# Noise measure and the best order of amplifier stages at 140 GHz

## Problem

Three amplifier stages A, B and C are available for a receiver at 140 GHz. They are models of low-gain 65 nm CMOS stages. Their gains and noise figures are assumed values, so every result below belongs to the model.

| Stage | Available gain (dB) | Noise figure (dB) |
|---|---|---|
| A | 3 | 5.5 |
| B | 7 | 6.0 |
| C | 6 | 7.5 |

**Definitions.** The available gain $G$ of a two-port is the power available at its output divided by the power available from its source. The noise factor $F$ is the total available output noise divided by the part that comes from the source, with the source at $T_0=290$ K. The noise figure is $10\log_{10}F$ in dB, and gains and losses are converted to dB in the same way. For $G\neq1$ the noise measure is

$$M=\frac{F-1}{1-1/G}.$$

**Premises.**

1. Each stage is a linear two-port whose data refer to a source resistance $R_0=50\ \Omega$. When driven from $R_0$, it has the output impedance $R_0$. The signal source has the impedance $R_0$ and the temperature $T_0$.
2. The noise of the source and the noise generated in the different stages are mutually uncorrelated.
3. Thermal noise is taken in its classical form: a resistor at temperature $T$ has the available noise power $kT$ per unit bandwidth, where $k$ is Boltzmann's constant.
4. In parts (a) to (e), gains and noise factors are constant over a band of width $\Delta f=2$ GHz. Part (f) refers to the single frequency $f=140$ GHz.

**Tasks.**

**(a)** Derive the noise factor of a cascade. Find $G$, $F$ and the noise temperature $T_e=(F-1)T_0$ of each stage.

**(b)** Show that, of two stages with $G>1$, the one with the smaller $M$ should come first. Find the better order of A and B, and the available output noise power in the band for both orders.

**(c)** Extend the rule to any number of stages, and express the noise measure of a chain through those of its stages. Find the best order of A, B and C.

**(d)** Find the noise factor of $n$ identical stages and its limit for $n\to\infty$. Such a chain drives the rest of the receiver, a linear two-port with an assumed noise figure of 13 dB for the source resistance $R_0$. The whole receiver must have a noise figure of at most 7 dB. How many copies of A are needed, and how many copies of B?

**(e)** Each copy of B is now preceded by a passive network at $T_0$ that obeys premise 1 and has an assumed loss of 1 dB. Does the rule of (b) hold for the pair formed by this network and B? Find the noise figure of the infinite chain, and the loss below which the target of (d) can be met.

**(f)** A further stage D contains one model transistor. Its input is a resistance $r_g$ in series with a capacitance $C_{gs}$. Its output is a current source $g_m v$ in parallel with a resistance $r_{ds}$, where $v$ is the voltage across $C_{gs}$. There is no feedback element. The two resistances produce uncorrelated thermal noise, $r_g$ at $T_0$ and $r_{ds}$ at an effective temperature $T_d$. The assumed values are $g_m=20$ mA/V, $C_{gs}=20$ fF, $r_g=15\ \Omega$, $r_{ds}=120\ \Omega$ and $T_d=1000$ K. A lossless input network transforms $R_0$ into $R_s+j/(\omega C_{gs})$, with $\omega=2\pi f$, and a lossless output network transforms $r_{ds}$ into $R_0$. Find the values of $R_s$ that give the greatest gain, the least noise factor and the least noise measure. Should D precede or follow B?

## Solution

### (a) The cascade formula

Let $S_{\rm in}$ be the available noise power per unit bandwidth, in W/Hz, that drives a stage. The stage amplifies it by $G$ and adds a contribution $S_{\rm add}$ of its own. Uncorrelated noise powers add, so

$$S_{\rm out}=G\,S_{\rm in}+S_{\rm add}.$$

For $S_{\rm in}=kT_0$ the definition of the noise factor gives $S_{\rm out}=FGkT_0$. Hence $S_{\rm add}=G(F-1)kT_0$, and for any input noise

$$S_{\rm out}=G\left[S_{\rm in}+(F-1)kT_0\right].\tag{1}$$

The values of $G$ and $F$ in (1) are those for the impedance that drives the stage. By premise 1 the first stage is driven from $R_0$ and presents $R_0$ to the second, which presents $R_0$ to the third, and so on. Each stage therefore keeps its $G$ and $F$ in every position.

Number the positions from the source onward. The first stage delivers $G_1F_1kT_0$, and (1) applied to the second gives

$$S_{\rm out}=G_2\left[G_1F_1kT_0+(F_2-1)kT_0\right].$$

The part due to the source is $G_1G_2kT_0$. Division by it gives Friis's formula,

$$F_{12}=F_1+\frac{F_2-1}{G_1}.\tag{2}$$

Write $P_i=G_1G_2\cdots G_i$ for the gain of the first $i$ stages, with $P_0=1$. Treating the first $n-1$ stages as one two-port in (2) gives, by induction,

$$F_{\rm tot}=1+\sum_{i=1}^{n}\frac{F_i-1}{P_{i-1}},\qquad G_{\rm tot}=P_n.\tag{3}$$

These formulas contain power ratios, so a value of $y$ dB enters as $10^{y/10}$:

| Stage | $G$ | $F$ | $T_e$ (K) |
|---|---|---|---|
| A | 1.995 | 3.548 | 739 |
| B | 5.012 | 3.981 | 865 |
| C | 3.981 | 5.623 | 1341 |

### (b) The order of two stages

Both orders have the gain $G_1G_2$, so the comparison rests on the noise factor. Subtract from (2) the same formula with the indices exchanged:

$$F_{12}-F_{21}=(F_1-1)\left(1-\frac1{G_2}\right)-(F_2-1)\left(1-\frac1{G_1}\right).$$

Substituting $F_i-1=M_i(1-1/G_i)$ gives both terms a common factor:

$$F_{12}-F_{21}=\left(1-\frac1{G_1}\right)\left(1-\frac1{G_2}\right)(M_1-M_2).\tag{4}$$

For $G_1>1$ and $G_2>1$ the first two factors are positive, and $F_{12}-F_{21}$ has the sign of $M_1-M_2$. **For two stages with gains above one, whose $F$ and $G$ do not depend on the order, the cascade noise factor is lower when the stage with the smaller noise measure comes first.** For $M_1=M_2$ the two orders give the same noise factor.

The noise measures of the three stages are

$$M_A=\frac{2.548}{0.4988}=5.108,\qquad M_B=\frac{2.981}{0.8005}=3.724,\qquad M_C=\frac{4.623}{0.7488}=6.174.$$

Since $M_B<M_A$, **B should precede A**, although A has the lower noise figure. Direct evaluation of (2) gives

$$F_{AB}=3.548+\frac{2.981}{1.995}=5.042,\qquad F_{BA}=3.981+\frac{2.548}{5.012}=4.489.$$

With A in front, the first term is smaller by 0.433, but the low gain of A makes the second term larger by 0.986. The net difference is 0.553, and (4) gives the same value:

$$F_{AB}-F_{BA}=0.4988\times0.8005\times1.384=0.553.$$

The available output noise power in the band is $N=G_AG_B\,F_{\rm tot}\,kT_0\,\Delta f$. Here $G_AG_B=10.0$ and $kT_0$ = 4.00 × 10⁻²¹ W/Hz, so that $kT_0\Delta f$ = 8.01 pW.

| Order | Noise figure (dB) | $T_e$ (K) | $N$ (pW) |
|---|---|---|---|
| A, B | 7.03 | 1172 | 404 |
| B, A | 6.52 | 1012 | 360 |

The signal gain is the same in both orders, so placing B first raises the output signal-to-noise ratio by 0.50 dB.

### (c) Any number of stages

Let all gains exceed one, and exchange the neighbours in positions $i$ and $i+1$. The terms of (3) ahead of the pair do not change. The terms behind it do not change either, because they contain the two gains through the product $G_iG_{i+1}$. The pair itself contributes its own noise factor minus one, divided by $P_{i-1}$. With the indices of the order before the exchange, (4) gives

$$F_{\rm before}-F_{\rm after}=\frac{1}{P_{i-1}}\left(1-\frac1{G_i}\right)\left(1-\frac1{G_{i+1}}\right)(M_i-M_{i+1}).\tag{5}$$

Exchanging neighbours with $M_i>M_{i+1}$ thus lowers the noise factor, and exchanging neighbours of equal $M$ leaves it unchanged. Any order can be brought into ascending order of $M$ by a finite number of exchanges of the first kind. **Ascending order of $M$ therefore gives the least noise factor.**

Here $M_B<M_A<M_C$, so **the best order is B, A, C**. Equation (3) gives for the six orders, each with a total gain of 16 dB:

| Order | $F_{\rm tot}$ | Noise figure (dB) |
|---|---|---|
| B, A, C | 4.952 | 6.95 |
| B, C, A | 5.031 | 7.02 |
| A, B, C | 5.505 | 7.41 |
| A, C, B | 6.241 | 7.95 |
| C, B, A | 6.500 | 8.13 |
| C, A, B | 6.639 | 8.22 |

Sorting by ascending noise figure would give A, B, C, and sorting by descending gain would give B, C, A. Both miss the minimum.

To find the noise measure of a chain, substitute $F_i-1=M_i(1-1/G_i)$ in (3):

$$F_{\rm tot}-1=\sum_{i=1}^n w_iM_i,\qquad w_i=\frac1{P_{i-1}}-\frac1{P_i}.$$

The weights $w_i$ are positive, and their sum telescopes to $1-1/P_n$. This sum is the denominator in the noise measure of the chain, so

$$M_{\rm tot}=\frac{F_{\rm tot}-1}{1-1/P_n}=\frac{\sum_i w_iM_i}{\sum_i w_i}.\tag{6}$$

The noise measure of the chain is a weighted mean and cannot lie below the smallest $M_i$. For the order B, A, C the weights are 0.8005, 0.0995 and 0.0749, which give $M_{\rm tot}=4.054$.

### (d) Identical stages

For $n$ stages with the same $F$ and the same $G>1$, the sum in (3) is a geometric series:

$$F_n=1+(F-1)\sum_{i=0}^{n-1}G^{-i}=1+(F-1)\frac{1-G^{-n}}{1-1/G}=1+M\left(1-G^{-n}\right).\tag{7}$$

The chain has the gain $G^n$, so its noise measure equals $M$ for every $n$, in agreement with (6). As $n$ grows, $G^{-n}$ tends to zero and $F_n$ rises towards

$$\boxed{F_\infty=1+M=\frac{FG-1}{G-1}}\tag{8}$$

Thus $MT_0$ is the noise temperature of the infinite chain.

| Repeated stage | $F_\infty$ | Noise figure (dB) | $MT_0$ (K) |
|---|---|---|---|
| A | 6.108 | 7.86 | 1481 |
| B | 4.724 | 6.74 | 1080 |

Now append the rest of the receiver, with the noise factor $F_R=19.95$. Equations (2) and (7) give

$$F_{\rm sys}=F_n+\frac{F_R-1}{G^n}=1+M+\frac{F_R-1-M}{G^n}.\tag{9}$$

For $n=0$ this equals $F_R$, and each added stage divides the distance from $1+M$ by $G$. Adding stages therefore lowers the noise factor of the receiver if $M<F_R-1$ and raises it if $M>F_R-1$. Both A and B belong to the first case.

The target is $F_{\rm sys}\le F_*=5.012$, and $F_*<F_R$. Since $F_{\rm sys}$ stays above $1+M$, the target requires $1+M<F_*$. Stage A has $1+M_A=6.108>F_*$, so **no number of copies of A meets the target**.

Stage B has $1+M_B<F_*$. Solving (9) for $n$ gives

$$n\ge\frac{1}{\ln G_B}\ln\frac{F_R-1-M_B}{F_*-1-M_B}=\frac{1}{1.612}\ln\frac{15.23}{0.288}=2.46.$$

Hence **3 copies of B are needed**. The noise figures of the whole receiver, from (9), confirm this:

| $n$ | With copies of A (dB) | With copies of B (dB) |
|---|---|---|
| 1 | 11.16 | 8.90 |
| 2 | 9.82 | 7.27 |
| 3 | 8.95 | 6.85 |
| 4 | 8.44 | 6.77 |

### (e) Loss ahead of each stage

The network has the available gain $1/L$, with $L=1.259$. Together with a source at $T_0$ it forms a passive one-port in thermal equilibrium, whose available noise is $kT_0$ per unit bandwidth by Nyquist's theorem. The part due to the source is $kT_0/L$. The noise factor and noise measure of the network are therefore

$$F_L=L,\qquad M_L=\frac{L-1}{1-L}=-1.$$

The derivation of (4) holds for any gains different from one. With the network in the first position it gives

$$F_{LB}-F_{BL}=(1-L)\left(1-\frac1{G_B}\right)(-1-M_B)=0.979>0.$$

The network has the smaller noise measure, yet placing it first gives the larger noise factor, because the factor $1-L$ is negative. **The rule of (b) does not hold for this pair**, and its condition $G>1$ cannot be dropped.

Now treat the network and the stage behind it as one cell. By (2),

$$G'=\frac GL,\qquad F'=L+L(F-1)=LF.$$

For $L<G$ the cell has $G'>1$, and (8) applies to it:

$$F'_\infty=\frac{F'G'-1}{G'-1}=\frac{L\,(FG-1)}{G-L}=F_\infty\,L\,\frac{G-1}{G-L}.\tag{10}$$

For stage B the cell has $G'=3.981$ and $F'=5.012$. Then $F'_\infty=6.358$, a **noise figure of 8.03 dB**. This exceeds the lossless value by 1.29 dB. The factor $L$ in (10) is the effect of the first network and accounts for 1 dB. The factor $(G-1)/(G-L)$ is the effect of the networks between the stages and accounts for the remaining 0.29 dB.

Since $F'_\infty>F_*$, no number of these cells meets the target. By the argument of (d), a finite chain meets it if $F'_\infty<F_*$. Solving this inequality with (10) gives

$$L<\frac{F_*\,G_B}{F_BG_B-1+F_*}=1.048.$$

**The loss must stay below 0.20 dB per stage.**

### (f) The source resistance of least noise measure

Lossless networks add no noise and preserve available power, so $G$ and $F$ of stage D are those of the transistor driven from $R_s+j/(\omega C_{gs})$. The output resistance of the transistor is $r_{ds}$ for any source, so D obeys premise 1 for every $R_s$.

The source reactance, $1/(\omega C_{gs})$ = 56.8 Ω, cancels that of $C_{gs}$. A source of rms voltage $V_s$ then produces

$$|v|=\frac{V_s}{\omega C_{gs}(R_s+r_g)}.$$

The available output power is $g_m^2|v|^2r_{ds}/4$, and the available source power is $V_s^2/(4R_s)$. With $x=R_s/r_g$ their ratio is

$$G=\frac{\kappa x}{(1+x)^2},\qquad \kappa=\left(\frac{g_m}{\omega C_{gs}}\right)^2\frac{r_{ds}}{r_g}.\tag{11}$$

With $\omega C_{gs}$ = 17.59 mA/V,

$$\kappa=\left(\frac{20\ \text{mA/V}}{17.59\ \text{mA/V}}\right)^2\frac{120\ \Omega}{15\ \Omega}=10.34.$$

The derivative $dG/dx=\kappa(1-x)/(1+x)^3$ shows that the gain is greatest at $x=1$. There it equals $\kappa/4$, which exceeds one.

The noise voltage of $r_g$ is in series with that of the source. Their mean squares per unit bandwidth are $4kT_0r_g$ and $4kT_0R_s$, so $r_g$ adds $1/x$ to the noise factor. The resistance $r_{ds}$ supplies the available noise $kT_d$ at the output, to be divided by $GkT_0$. With $\theta=T_d/T_0=3.448$,

$$F=1+\frac1x+\frac{\theta(1+x)^2}{\kappa x}.\tag{12}$$

The derivative $dF/dx=\theta/\kappa-(1+\theta/\kappa)/x^2$ changes from negative to positive at

$$x_F=\sqrt{1+\kappa/\theta}=2.000,$$

which gives the least noise factor.

On the interval where $G>1$, that is, where $\kappa x>(1+x)^2$, equations (11) and (12) give

$$M=\frac{\kappa+\theta(1+x)^2}{\kappa x-(1+x)^2},\qquad \frac{dM}{dx}=\frac{\kappa\,q(x)}{\left[\kappa x-(1+x)^2\right]^2},$$

with $q(x)=\theta x^2+2x+2-\theta-\kappa$. The noise measure tends to $+\infty$ at both ends of the interval, and $q$ increases for $x>0$. The minimum therefore lies at the single positive root of $q$,

$$x_M=\frac{\sqrt{1+\theta(\theta+\kappa-2)}-1}{\theta}=1.581.$$

Because $q(1)=4-\kappa<0$ and $q(x_F)=2(1+x_F)>0$, this root satisfies $1<x_M<x_F$. The source resistance of least noise measure lies between those of greatest gain and of least noise factor.

| Choice | $R_s$ (Ω) | Gain (dB) | Noise figure (dB) | $M$ | Noise figure of infinite chain (dB) |
|---|---|---|---|---|---|
| Greatest gain | 15.0 | 4.12 | 5.23 | 3.807 | 6.82 |
| Least $M$ | 23.7 | 3.90 | 4.83 | 3.440 | 6.47 |
| Least $F$ | 30.0 | 3.61 | 4.77 | 3.543 | 6.57 |

Going from least $F$ to least $M$ raises the noise figure of the single stage by 0.05 dB and lowers that of the infinite chain by 0.10 dB.

All three choices have $G>1$, so the rule of (b) applies, with $M_B=3.724$ as the value to compare. **Tuned for least $M$ or for least $F$, stage D has the smaller noise measure and should precede B. Tuned for greatest gain, it has the larger noise measure and should follow B**, although its noise figure is then still below that of B.

The noise measure of D is compared with the fixed value $M_B=3.724$ in the figure, as a function of $R_s$ at $\kappa=10.34$ and $\theta=3.448$. The curve of D lies below $M_B$, so that D should come first, only for $R_s$ between 15.8 Ω and 34.7 Ω. This interval contains the source resistances of least $M$ and of least $F$, while that of greatest gain, 15.0 Ω, lies just outside it.

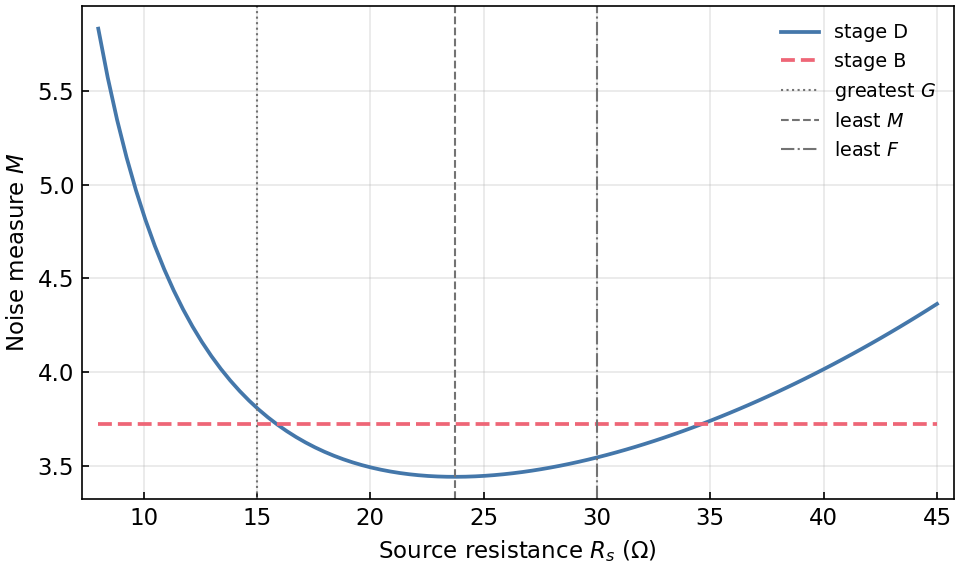

